# Worked problem: contact self-energy of a nanowire subband

## Problem

A germanium nanowire n-channel along [110] is represented by a model with two parabolic conduction subbands. Both have the assumed transport mass $m$ = 0.10 $m_e$, where $m_e$ is the free-electron mass. In the source and drain the lower subband has its edge at $E_c$, and the upper edge $E_{c2}$ lies an assumed 0.30 eV higher. In the off state the gate raises both edges by an assumed rectangular barrier of height $U$ = 0.25 eV. All numerical results belong to this model.

The source and drain are uniform, semi-infinite and at the same potential. Transport is coherent, and the potential is constant over each cross-section, so the subbands do not mix. The wire axis is discretised with spacing $a$ = 0.5 nm, and the barrier occupies $N$ = 12 sites, which defines its length $L = Na$ = 6.0 nm. An electron arrives from the source with energy $E$, where $\varepsilon = E - E_c$ = 0.10 eV.

1. Derive the retarded self-energy $\Sigma$ by which a lead acts on the channel, and relate its broadening $\Gamma$ to the group velocity.
2. Evaluate $\Sigma$ and $\Gamma$ for both subbands at the energy $E$.
3. Show that the contacts do not reflect when $U = 0$, and find the reflection that results if the real part of $\Sigma$ is omitted.
4. Find the transmission through the barrier and the leakage conductance per valley at zero temperature, with the Fermi level at $E$.
5. Repeat the calculation on finer grids at fixed $L$, and take the limit $a \to 0$.

## Solution

### Lattice Hamiltonian and conventions

Consider one subband, with envelope amplitude $\psi_n$ at the position $x = na$. Replacing the second derivative in the kinetic energy by $(\psi_{n+1} - 2\psi_n + \psi_{n-1})/a^2$ gives

$$
(H\psi)_n = (E_c + 2t + U_n)\,\psi_n - t\,(\psi_{n-1} + \psi_{n+1}), \qquad t = \frac{\hbar^2}{2ma^2}. \tag{1}
$$

The hopping matrix element is $-t$, with $t > 0$. The channel consists of the sites $1 \le n \le N$, where $U_n = U$. The source ($n \le 0$) and the drain ($n \ge N+1$) have $U_n = 0$.

Stationary states depend on the time $\tau$ as $e^{-iE\tau/\hbar}$. The retarded Green's function is then $(z - H)^{-1}$ with $z = E + i\eta$ and $\eta \to 0^+$. The broadening is defined by $\Gamma = i(\Sigma - \Sigma^*) = -2\,\mathrm{Im}\,\Sigma$.

### 1. Self-energy and broadening

**Eliminating a lead.** To find the Green's function within the channel, we solve $(z - H)\psi = s$ for a vector $s$ that vanishes in the leads. Let $H_D$ be the Hamiltonian of the isolated drain and $\psi_D$ the part of $\psi$ that lies in it. A single bond joins the drain to the channel, so the drain equations read

$$
(z - H_D)\,\psi_D = -t\,\psi_N\,|N+1\rangle .
$$

Their solution on the first drain site is

$$
\psi_{N+1} = -t\,g\,\psi_N, \qquad g = \langle N+1|(z - H_D)^{-1}|N+1\rangle , \tag{2}
$$

where $g$ is the surface Green's function of the lead. The equation for site $N$ contains the term $t\psi_{N+1}$, which now becomes $-t^2 g\,\psi_N$. The whole drain therefore acts as an additional on-site energy $\Sigma = t^2 g$ at site $N$. The source is the mirror image of the drain and adds the same energy at site 1. With $H_C$ the $N \times N$ Hamiltonian of the isolated channel, the channel Green's function is

$$
G = \big[\,z - H_C - \Sigma\,|1\rangle\langle 1| - \Sigma\,|N\rangle\langle N|\,\big]^{-1}. \tag{3}
$$

**Finding the surface Green's function.** Removing the first site of a uniform semi-infinite lead leaves a copy of the same lead. The elimination just performed can thus be applied to everything beyond that first site, with the result

$$
g = \frac{1}{z - E_c - 2t - t^2 g}.
$$

Write $\Sigma = t^2 g = -t\lambda$. The last equation and Eq. (2) become

$$
z = E_c + 2t - t\left(\lambda + \frac{1}{\lambda}\right), \qquad \psi_{N+1} = \lambda\,\psi_N . \tag{4}
$$

The first of these is a quadratic equation for $\lambda$ whose two roots have the product 1.

**Choosing the retarded root.** Since $H_D$ is Hermitian, $\mathrm{Im}\,g$ equals $-\eta$ times an expectation value of the positive operator $[(E - H_D)^2 + \eta^2]^{-1}$. Hence $\mathrm{Im}\,g < 0$ and $\mathrm{Im}\,\lambda > 0$ for $\eta > 0$. With $\lambda = |\lambda|e^{i\theta}$, the imaginary part of Eq. (4) is

$$
\eta = t\left(\frac{1}{|\lambda|} - |\lambda|\right)\sin\theta .
$$

Because $\sin\theta > 0$, the retarded root also has $|\lambda| < 1$. These two conditions select the root as $\eta \to 0^+$.

For $0 < \varepsilon < 4t$, the sum $\lambda + 1/\lambda$ lies between $-2$ and $2$, and the roots are complex conjugates on the unit circle. The one with positive imaginary part is $\lambda = e^{ika}$ with $0 < ka < \pi$. Thus

$$
\boxed{\;\Sigma = -t\,e^{ika}, \qquad E = E_c + 2t\,(1 - \cos ka), \qquad 0 < ka < \pi .\;} \tag{5}
$$

For $\varepsilon < 0$ both roots are real and positive, and the smaller one is required:

$$
\Sigma = -t\,e^{-\kappa a}, \qquad E = E_c - 2t\,(\cosh\kappa a - 1), \qquad \kappa > 0 . \tag{6}
$$

Above the lattice band, for $\varepsilon > 4t$, both roots are negative, and $\Sigma = +t\,e^{-\kappa a}$ with $\varepsilon = 2t(1 + \cosh\kappa a)$. Outside the band $\Sigma$ is therefore real and $\Gamma = 0$.

**Broadening and velocity.** Inside the band the group velocity is $v = \hbar^{-1}\,dE/dk = (2ta/\hbar)\sin ka$. It is positive, so the retarded root describes a wave that leaves the channel. Equation (5) gives

$$
\boxed{\;\Gamma = 2t\sin ka = \frac{\hbar v}{a} = \sqrt{\varepsilon\,(4t - \varepsilon)}\;}, \qquad \mathrm{Re}\,\Sigma = -t\cos ka = \frac{\varepsilon}{2} - t . \tag{7}
$$

The meaning of $\Gamma$ follows from the continuity equation. Equation (1) implies $d|\psi_n|^2/d\tau = J_{n-1} - J_n$, where

$$
J_n = \frac{2t}{\hbar}\,\mathrm{Im}\,(\psi_n^*\,\psi_{n+1})
$$

is the probability current from site $n$ to site $n+1$. With $\psi_{N+1} = e^{ika}\psi_N$, the current into the drain is $J_N = (\Gamma/\hbar)\,|\psi_N|^2$. Thus $\Gamma/\hbar = v/a$ is the rate at which probability on the end site escapes into the lead.

### 2. Values for the two subbands

The assumed mass gives $\hbar^2/2m$ = 0.3810 eV nm², so the hopping energy is

$t$ = (0.3810 eV nm²)/(0.5 nm)² = 1.524 eV.

The lattice band has the width $4t$ = 6.10 eV, and $\varepsilon$ lies inside it. For the lower subband, Eq. (5) gives $\cos ka = 1 - \varepsilon/2t$ = 0.9672. Hence $ka$ = 0.2569, $k$ = 0.514 nm⁻¹ and $\sin ka$ = 0.2540. The self-energy and broadening are

$\Sigma$ = (−1.474 − 0.387 $i$) eV,

$\Gamma$ = 2 × 1.524 eV × 0.2540 = 0.774 eV.

The group velocity is

$v = a\Gamma/\hbar$ = (5.00 × 10⁻¹⁰ m)(0.774 eV)/(6.58 × 10⁻¹⁶ eV s) = 5.88 × 10⁵ m/s,

and the escape time is $\hbar/\Gamma = a/v$ = 8.50 × 10⁻¹⁶ s.

For the upper subband, $E$ lies below the edge by $E_{c2} - E$ = 0.20 eV. Equation (6), with $E_{c2}$ in place of $E_c$, gives $\cosh\kappa a$ = 1.066 and $\kappa a$ = 0.360. Therefore

$\Sigma_2$ = −(1.524 eV) × 0.697 = −1.06 eV, and $\Gamma_2 = 0$.

The amplitude in this subband decays into the lead over the length $1/\kappa$ = 1.39 nm. The lead lowers the on-site energy of the end site, but the ratio $\psi_{N+1}/\psi_N$ is real, so this subband carries no current at the energy $E$.

### 3. Reflection at a contact

Set $U = 0$ and terminate the drain end with a trial self-energy $\Sigma' = -t\lambda'$. This is equivalent to imposing $\psi_{N+1} = \lambda'\psi_N$. A wave in the lower subband that arrives at this end has the form

$$
\psi_n = e^{ika(n-N)} + \rho\,e^{-ika(n-N)} .
$$

The boundary condition reads $e^{ika} + \rho\,e^{-ika} = \lambda'(1 + \rho)$, so the reflection amplitude is

$$
\rho = \frac{e^{ika} - \lambda'}{\lambda' - e^{-ika}} . \tag{8}
$$

It vanishes if and only if $\lambda' = e^{ika}$, which is the self-energy of Eq. (5). By mirror symmetry the same holds at the source. The uniform wire with these two contacts transmits with probability 1 at every energy inside the band.

Omitting the real part means taking $\Sigma' = -i\Gamma/2$, or $\lambda' = i\sin ka$. Equation (8) then gives

$$
|\rho|^2 = \frac{\cos^2 ka}{1 + 3\sin^2 ka} .
$$

At the given energy this is 0.784. A contact with the correct broadening but without the shift $\mathrm{Re}\,\Sigma$ would reflect more than half of the incident current, although the wire contains no barrier.

### 4. Tunnelling through the gate barrier

**Transmission in terms of the Green's function.** For a wave of unit amplitude incident from the source, the equations on the source sites are solved by

$$
\psi_n = e^{ika(n-1)} + r\,e^{-ika(n-1)}, \qquad n \le 1 .
$$

Eliminating $r$ between $\psi_1 = 1 + r$ and $\psi_0 = e^{-ika} + r\,e^{ika}$ gives $\psi_0 = e^{ika}\psi_1 - 2i\sin ka$, that is,

$$
t\,\psi_0 = -\Sigma\,\psi_1 - i\Gamma .
$$

Inserted into the equation for site 1, the first term supplies the source self-energy, and the second becomes an inhomogeneous term. The channel amplitudes obey $G^{-1}\psi = i\Gamma\,|1\rangle$, so $\psi_N = i\Gamma\,G_{N1}$. The incident current is $\Gamma/\hbar$ and the transmitted current is $(\Gamma/\hbar)|\psi_N|^2$. Their ratio is the transmission

$$
T = \Gamma^2\,|G_{N1}|^2 . \tag{9}
$$

**The corner element.** Since $\varepsilon < U$, define a decay constant $q > 0$ in the barrier by

$$
U - \varepsilon = 2t\,(\cosh qa - 1). \tag{10}
$$

By Eq. (3), the matrix $A = -G^{-1}/t$ is tridiagonal. Its off-diagonal elements are $-1$, and its diagonal elements are $2\cosh qa$, reduced by $\lambda = e^{ika}$ at each end. The cofactor of its corner element is 1, so $G_{N1} = -1/(t\det A)$.

Without the end terms, the determinant $D_n$ of such a matrix of order $n$ satisfies $D_n = 2\cosh(qa)\,D_{n-1} - D_{n-2}$, with $D_0 = 1$ and $D_{-1} = 0$. The solution is $D_n = \sinh[(n+1)qa]/\sinh qa$. A determinant is linear in each diagonal element, so restoring the end terms gives, for $N \ge 2$,

$$
\det A = D_N - 2\lambda D_{N-1} + \lambda^2 D_{N-2} .
$$

Using $D_N + D_{N-2} = 2\cosh(qa)\,D_{N-1}$ and $D_N - D_{N-2} = 2\cosh qL$, we obtain

$$
\det A = 2e^{ika}\left[(\cos ka\,\cosh qa - 1)\,\frac{\sinh qL}{\sinh qa} - i\sin ka\,\cosh qL\right].
$$

Equation (9) now reads $1/T = |\det A|^2/(4\sin^2 ka)$. To simplify it, write $\cosh^2 qL = 1 + \sinh^2 qL$ and use the identity

$$
(1 - \cos ka\,\cosh qa)^2 + \sin^2 ka\,\sinh^2 qa = (\cosh qa - \cos ka)^2 .
$$

By Eqs. (5) and (10), $\cosh qa - \cos ka = U/2t$. The result is

$$
T = \left[1 + \left(\frac{U\sinh qL}{\Gamma\sinh qa}\right)^2\right]^{-1}, \tag{11}
$$

valid for $0 < \varepsilon < U$ and $\varepsilon < 4t$.

**Numbers.** Equation (10) gives $\cosh qa$ = 1.049, so that $q$ = 0.625 nm⁻¹ and $qL$ = 3.749. The ratio in Eq. (11) is

(0.25 eV × 21.24)/(0.7743 eV × 0.3176) = 21.59,

and the transmission is $T$ = 0.00214.

For coherent transport at zero temperature and vanishing bias, the Landauer formula gives the conductance $\mathcal{G} = (2e^2/h)\,T$ for one valley with two spin states, where $T$ is taken at the Fermi level. The upper subband contributes nothing because $\Gamma_2 = 0$. The leakage conductance per valley is

$\mathcal{G}$ = (7.75 × 10⁻⁵ S) × 0.00214 = 1.66 × 10⁻⁷ S.

### 5. Dependence on the grid

As $a \to 0$ at fixed energy, $t$ grows as $1/a^2$. Equation (7) can be written as

$$
v = v_0\sqrt{1 - \frac{\varepsilon}{4t}}, \qquad v_0 = \sqrt{\frac{2\varepsilon}{m}} .
$$

The velocity tends to $v_0$, and $\Gamma = \hbar v/a$ diverges as $1/a$, because the end site represents an ever shorter piece of wire. The boundary condition imposed by $\Sigma$ has a finite limit. The difference quotient $(\psi_{N+1} - \psi_N)/a = \psi_N\,(e^{ika} - 1)/a$ turns into the outgoing-wave condition $d\psi/dx = ik_0\psi$, with $k_0 = mv_0/\hbar$.

The transmission contains $\Gamma$ in the product $\Gamma\sinh qa$. From Eqs. (7) and (10),

$$
\Gamma\sinh qa = 2\sqrt{\varepsilon\,(U - \varepsilon)}\;\sqrt{\left(1 - \frac{\varepsilon}{4t}\right)\left(1 + \frac{U - \varepsilon}{4t}\right)} .
$$

The second square root tends to 1, while $q$ tends to $q_0 = \sqrt{2m(U - \varepsilon)}/\hbar$ = 0.627 nm⁻¹. The continuum limit of Eq. (11) is therefore

$$
T_0 = \left[1 + \frac{U^2\sinh^2 q_0L}{4\varepsilon\,(U - \varepsilon)}\right]^{-1}. \tag{12}
$$

For the model, $v_0$ = 5.931 × 10⁵ m/s and $T_0$ = 0.002060. Equations (7) and (11) give the following values on three grids with the same barrier length.

| $a$ (nm) | $N$ | $t$ (eV) | $\Gamma$ (eV) | $v$ (m/s) | $T$ | $T/T_0 - 1$ (%) |
|---|---|---|---|---|---|---|
| 0.5 | 12 | 1.52 | 0.774 | 5.882 × 10⁵ | 0.002140 | 3.90 |
| 0.250 | 24 | 6.10 | 1.56 | 5.919 × 10⁵ | 0.002080 | 0.976 |
| 0.125 | 48 | 24.4 | 3.12 | 5.928 × 10⁵ | 0.002065 | 0.244 |

Each halving of $a$ about doubles the broadening and reduces the relative error of the transmission by a factor of about 4. The second behaviour follows from Eq. (11): at fixed $L$, both $q$ and $\Gamma\sinh qa$ differ from their limits by terms of order $1/t$, which is proportional to $a^2$. On the grid of the problem, the leakage conductance exceeds the continuum value of the same model by 3.9 %.

The spacing $a$ is varied in the figure at fixed $L$ = 6.0 nm, $U$ = 0.25 eV and $\varepsilon$ = 0.10 eV, with $N = L/a$ treated as continuous in Eq. (11) and the three grids of the table marked by points. The relative excess of the transmission over $T_0$ and the relative deficit of the velocity below $v_0$ both follow nearly straight lines of slope 2 on the logarithmic axes, as expected for errors of order $a^2$. The transmission has the larger error throughout the range shown.

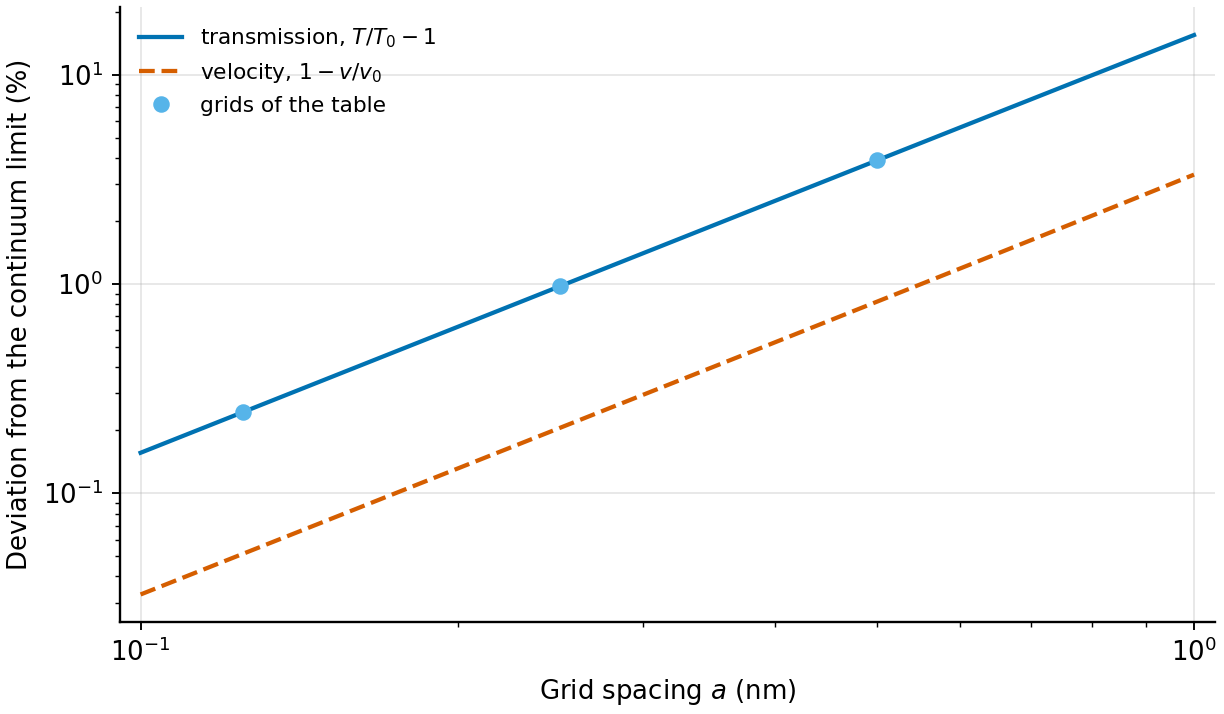

